Dear colleague,

Here is how much quantum information $N$ electron spins can hold in states that a fluctuating uniform field leaves unchanged. I first show that these states are the total singlets, then count them, then bound the number of qubits per spin at every even $N$. At the end I apply the result to your six-dot silicon array.

## Premises

**Spins.** Each of $N$ dots holds one electron in one fixed orbital and valley state, and $N$ is even. The state space is that of $N$ spins 1/2 and has dimension $2^N$. Spin is measured in units of $\hbar$, so that $\mathbf s_i=\boldsymbol\sigma_i/2$, with $\boldsymbol\sigma_i$ the Pauli matrices of dot $i$. The total spin $\mathbf S=\sum_i\mathbf s_i$ obeys $[S_x,S_y]=iS_z$ and its cyclic permutations. I write $S(S+1)$ for the eigenvalues of $\mathbf S^2$ and $M$ for those of $S_z$.

**Collective noise.** The environment couples to every spin in the same way:

$$H=H_{\rm ex}+H_E+\sum_{\alpha=x,y,z}S_\alpha\otimes B_\alpha(t),\qquad H_{\rm ex}=\sum_{i<j}J_{ij}(t)\,\mathbf s_i\cdot\mathbf s_j. \tag{1}$$

Here $H_E$ acts on the environment alone. The $B_\alpha$ are Hermitian operators of the environment with the dimension of energy. Their size and time dependence are arbitrary, and they need not commute with each other or with $H_E$. A classical magnetic field $\mathbf b(t)$, the same at all dots, is the special case $B_\alpha=g\mu_Bb_\alpha(t)$, where $\mu_B$ is the Bohr magneton and all dots share one $g$ factor. The exchange energies $J_{ij}(t)$ are prescribed real numbers that carry no noise. At $t=0$ the spins are uncorrelated with the environment.

**Protection.** I call a subspace noise-free if, with exchange switched off, each of its states is preserved up to a phase for every choice of the environment and of the $B_\alpha(t)$. A subspace of dimension $d$ holds $\log_2 d$ qubits, and its rate is $(\log_2 d)/N$ qubits per spin.

## The protected states are the singlets

A total singlet is a state with $\mathbf S^2|\psi\rangle=0$. The components of $\mathbf S$ are Hermitian, so

$$\langle\psi|\mathbf S^2|\psi\rangle=\sum_\alpha\big\|S_\alpha|\psi\rangle\big\|^2 .$$

A sum of non-negative terms vanishes if and only if each term does. The singlet condition is therefore equivalent to

$$S_x|\psi\rangle=S_y|\psi\rangle=S_z|\psi\rangle=0. \tag{2}$$

These conditions are linear, so the singlets form a subspace. I denote its dimension by $d_N$.

**Every singlet is protected, even with exchange on.** The spin commutation relations give, for $i\ne j$,

$$[S_\alpha,\mathbf s_i\cdot\mathbf s_j]=i\sum_{\beta,\gamma}\epsilon_{\alpha\beta\gamma}\left(s_{i\gamma}s_{j\beta}+s_{i\beta}s_{j\gamma}\right)=0,$$

because the bracket is symmetric in $\beta$ and $\gamma$ while the Levi-Civita symbol $\epsilon_{\alpha\beta\gamma}$ is antisymmetric. Hence $S_\alpha$ commutes with $H_{\rm ex}$ at all times.

Let $|\psi(t)\rangle$ evolve from a singlet under $H_{\rm ex}$ alone. Then $S_\alpha|\psi(t)\rangle$ obeys the same linear Schrödinger equation and starts from zero, so it stays zero. Let the environment state $|\chi(t)\rangle$ evolve under $H_E$ alone. The coupling term of (1) annihilates the product of the two states, which leaves

$$H\,|\psi(t)\rangle|\chi(t)\rangle=(H_{\rm ex}+H_E)\,|\psi(t)\rangle|\chi(t)\rangle=i\hbar\,\frac{d}{dt}\Big(|\psi(t)\rangle|\chi(t)\rangle\Big).$$

The product thus solves the full problem, and its spin factor contains no trace of the $B_\alpha$. A mixed environment is a statistical mixture of such cases, all with the same spin factor, so the conclusion holds for it too. No expansion in the noise strength was made. With exchange off the singlet does not change, and with exchange on you move it within the singlet subspace just as you would without noise.

**Every protected state is a singlet.** The admissible noise includes a classical field pulse along any axis $\alpha$, which applies the rotation $e^{-i\theta S_\alpha}$ with an arbitrary angle $\theta$. A protected state must return to itself up to a phase for every $\theta$. Differentiating this condition at $\theta=0$ gives

$$S_\alpha|\psi\rangle=\lambda_\alpha|\psi\rangle,\qquad \alpha=x,y,z,$$

with three numbers $\lambda_\alpha$. The commutation relation then requires

$$iS_z|\psi\rangle=[S_x,S_y]|\psi\rangle=(\lambda_x\lambda_y-\lambda_y\lambda_x)|\psi\rangle=0 .$$

The cyclic permutations do the same for $S_x$ and $S_y$, and we recover (2). Every noise-free subspace therefore lies inside the singlet subspace, and the largest one has dimension $d_N$.

## Counting the singlets

Put $N=2n$. A product state of up and down spins has $S_z=M$ when $n+M$ of its spins point up. The product states form a basis, so the eigenspace of $S_z$ with eigenvalue $M$ has dimension

$$D(M)=\binom{2n}{n+M},$$

with $D(M)=0$ for $|M|>n$.

We can count the same eigenspace in a second way. By the theory of angular momentum, a finite-dimensional spin space is a direct sum of multiplets, and a multiplet of total spin $S$ contains one state for each $M=-S,\dots,S$. For even $N$ all $M$, and hence all $S$, are integers. Let $m_S$ be the number of multiplets of spin $S$. For $M\ge0$, each multiplet with $S\ge M$ contributes one state to the eigenspace and the others contribute none:

$$D(M)=\sum_{S\ge M}m_S .$$

Subtracting the sums for two neighbouring values of $M$ isolates a single term,

$$m_S=D(S)-D(S+1). \tag{3}$$

A multiplet with $S=0$ consists of one state, so $d_N=m_0=D(0)-D(1)$. The factorials in the two binomial coefficients give

$$\frac{D(1)}{D(0)}=\frac{n!\,n!}{(n+1)!\,(n-1)!}=\frac{n}{n+1},$$

and therefore

$$\boxed{\,d_N=\frac{1}{n+1}\binom{2n}{n}=\frac{N!}{(N/2)!\,(N/2+1)!}\,} \tag{4}$$

Two spins have one singlet, which stores no information. Four spins have two, so four is the smallest even number of spins that holds a protected qubit.

## The rate

To find how (4) grows, I bound the central binomial coefficient from both sides. Define

$$p_n=\frac{1}{4^n}\binom{2n}{n}=\frac{1\cdot3\cdots(2n-1)}{2\cdot4\cdots(2n)},\qquad W_k=\int_0^{\pi/2}\cos^k x\,dx .$$

For $k\ge2$, integration by parts followed by $\sin^2x=1-\cos^2x$ gives $W_k=(k-1)(W_{k-2}-W_k)$, that is,

$$W_k=\frac{k-1}{k}\,W_{k-2}.$$

Starting from $W_0=\pi/2$ and $W_1=1$, this recursion yields, for $n\ge1$,

$$W_{2n}=\frac{\pi}{2}\,p_n,\qquad W_{2n+1}=\frac{1}{(2n+1)\,p_n},\qquad W_{2n-1}=\frac{1}{2n\,p_n}.$$

Inside the interval of integration $0<\cos x<1$, so $W_{2n+1}<W_{2n}<W_{2n-1}$. Insert the three expressions, multiply by $2p_n/\pi$ and restore $2n=N$:

$$\frac{2}{\pi(N+1)}<p_n^2<\frac{2}{\pi N}.$$

Equation (4) reads $d_N=2^{N+1}p_n/(N+2)$. Taking square roots of the inequalities, we obtain

$$\sqrt{\frac8\pi}\,\frac{2^N}{(N+2)\sqrt{N+1}}<d_N<\sqrt{\frac8\pi}\,\frac{2^N}{(N+2)\sqrt N}. \tag{5}$$

Now separate the growth common to both bounds by writing

$$d_N=\sqrt{\frac8\pi}\,\frac{2^N}{N^{3/2}}\,f_N. \tag{6}$$

In terms of the factor $f_N$, the bounds (5) become

$$\left(1+\frac2N\right)^{-1}\left(1+\frac1N\right)^{-1/2}<f_N<\left(1+\frac2N\right)^{-1}.$$

The upper bound is less than 1. For the lower bound, $\ln(1+y)<y$ at $y>0$ gives $\ln f_N>-2/N-1/(2N)$. Together,

$$-\frac{5}{2N}<\ln f_N<0 .$$

Take the base-2 logarithm of (6), divide by $N$ and set $\delta_N=-(\log_2f_N)/N$. The rate $r_N=(\log_2d_N)/N$ is then

$$\boxed{\,r_N=1-\frac32\,\frac{\log_2N}{N}+\frac{\log_2(8/\pi)}{2N}-\delta_N,\qquad 0<\delta_N<\frac{5}{2N^2\ln2}\,} \tag{7}$$

for every even $N\ge2$. In particular,

$$r_N=1-\frac32\,\frac{\log_2N}{N}+O\!\left(\frac1N\right), \tag{8}$$

and the rate tends to one qubit per spin.

The rate $r_N$ from (4) is plotted against $N$ between the two bounds that (7) places on it, with smooth curves drawn through the values at even $N$. The bounds close in quickly, but the rate itself approaches its limit slowly: it rises from zero for two spins to 0.387 for your six dots and reaches 0.986 at $N$ = 1000.

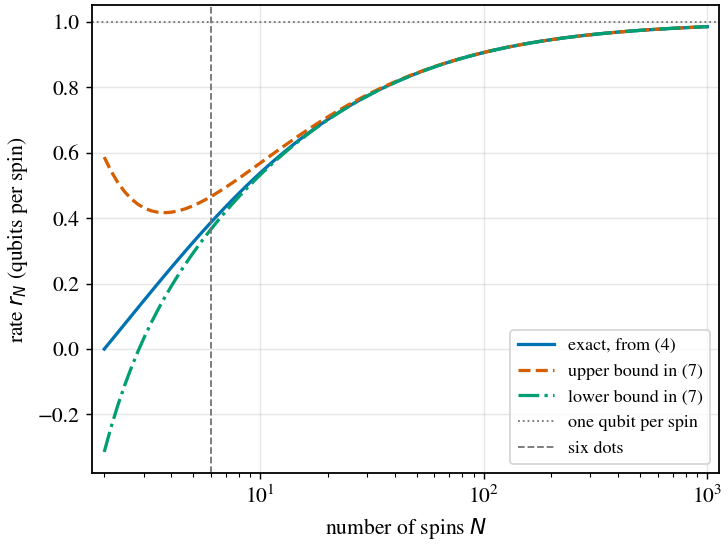

The coefficient 3/2 has two sources in this derivation. Requiring $M=0$ keeps the fraction $p_n$ of all states, which falls as $N^{-1/2}$. Requiring in addition that $S_x$ and $S_y$ annihilate the state keeps the fraction $1/(n+1)$ of those, which falls as $N^{-1}$. The singlets thus occupy a share of the state space that vanishes as $N^{-3/2}$. The number of qubits is the logarithm of the dimension, so the number given up for protection, $N-\log_2d_N$, grows as $\tfrac32\log_2N$ plus a bounded term.

If you want a register of whole qubits, you can fit $\lfloor\log_2d_N\rfloor$ of them. Rounding down removes less than one qubit and so changes the rate by less than $1/N$. Equation (8) therefore holds for whole qubits as well.

## Your six dots

Take a model of the silicon array with $N$ = 6 that satisfies the premises above: one electron per dot in a fixed orbital and valley state, a common $g$ factor, a uniform field and noise-free exchange. Equation (3) sorts its 64 states as follows.

| Total spin $S$ | $D(S)$ | Multiplets $m_S$ | States $(2S+1)\,m_S$ |
|---|---|---|---|
| 0 | 20 | 5 | 5 |
| 1 | 15 | 9 | 27 |
| 2 | 6 | 5 | 25 |
| 3 | 1 | 1 | 7 |

The noise-free subspace has dimension 5. The bounds (5) are 4.83 and 5.21, which admit no other integer. The subspace holds 2.32 qubits, a rate of 0.387 per spin. The first three terms of (7) give 0.466, so that $\delta_6$ is 0.0791, below its bound of 0.100. You have room for 2 whole qubits with one protected state to spare.

To write these states down, split the array into the triples (1, 2, 3) and (4, 5, 6). The first two spins of a triple combine to a pair spin $u=0$ or $u=1$. Adding the third spin gives one doublet for each value of $u$:

$$|0,+\rangle=\frac{|{\uparrow\downarrow\uparrow}\rangle-|{\downarrow\uparrow\uparrow}\rangle}{\sqrt2},\qquad |0,-\rangle=\frac{|{\uparrow\downarrow\downarrow}\rangle-|{\downarrow\uparrow\downarrow}\rangle}{\sqrt2},$$

$$|1,+\rangle=\frac{2|{\uparrow\uparrow\downarrow}\rangle-|{\uparrow\downarrow\uparrow}\rangle-|{\downarrow\uparrow\uparrow}\rangle}{\sqrt6},\qquad |1,-\rangle=\frac{|{\uparrow\downarrow\downarrow}\rangle+|{\downarrow\uparrow\downarrow}\rangle-2|{\downarrow\downarrow\uparrow}\rangle}{\sqrt6}.$$

The remaining four states of the triple form a spin-3/2 quartet $|q_m\rangle$, each the normalised sum of the product states with spin projection $m$. By the addition rule for angular momenta, two multiplets yield one singlet if their spins are equal and none otherwise. The doublets of the two triples therefore give four singlets,

$$|uv\rangle=\frac{|u,+\rangle|v,-\rangle-|u,-\rangle|v,+\rangle}{\sqrt2},\qquad u,v\in\{0,1\},$$

and the quartets give the fifth,

$$|Q\rangle=\frac12\sum_{m=-3/2}^{3/2}(-1)^{3/2-m}\,|q_m\rangle|q_{-m}\rangle .$$

Your two logical bits are $u$, the total spin of dots 1 and 2, and $v$, the total spin of dots 4 and 5.

Finally, expose the array to noise with exchange off. Assume $g$ = 2 and a field along $x$ that is constant during each run and Gaussian from run to run, with zero mean and an assumed standard deviation $\sigma_b$ = 0.01 mT. The state $|00\rangle$ is a product of singlets on the pairs (1, 2), (4, 5) and (3, 6). Compare it with the state in which the pair (3, 6) is instead in the triplet $|T_0\rangle=(|{\uparrow\downarrow}\rangle+|{\downarrow\uparrow}\rangle)/\sqrt2$. This state also has $M=0$, but it has $S=1$.

The operator $S_x$ annihilates the two remaining singlet pairs and interchanges $|T_0\rangle$ with the orthogonal state $(|{\uparrow\uparrow}\rangle+|{\downarrow\downarrow}\rangle)/\sqrt2$. After a time $t$ the return amplitude is therefore $\cos\theta$, with $\theta=g\mu_Bb_xt/\hbar$. Writing $\cos^2\theta=(1+\cos2\theta)/2$ and using the Gaussian average $\langle\cos2\theta\rangle=e^{-2\sigma_\theta^2}$, we find the mean return probability

$$P=\frac12\left(1+e^{-2\sigma_\theta^2}\right),\qquad \sigma_\theta=\frac{g\mu_B\sigma_bt}{\hbar}.$$

After a wait of 500 ns, $\sigma_\theta$ is 0.879 rad and you recover the triplet-containing state with probability 0.606. By (2), you recover $|00\rangle$, or any superposition of the five singlets, with probability 1.

With best wishes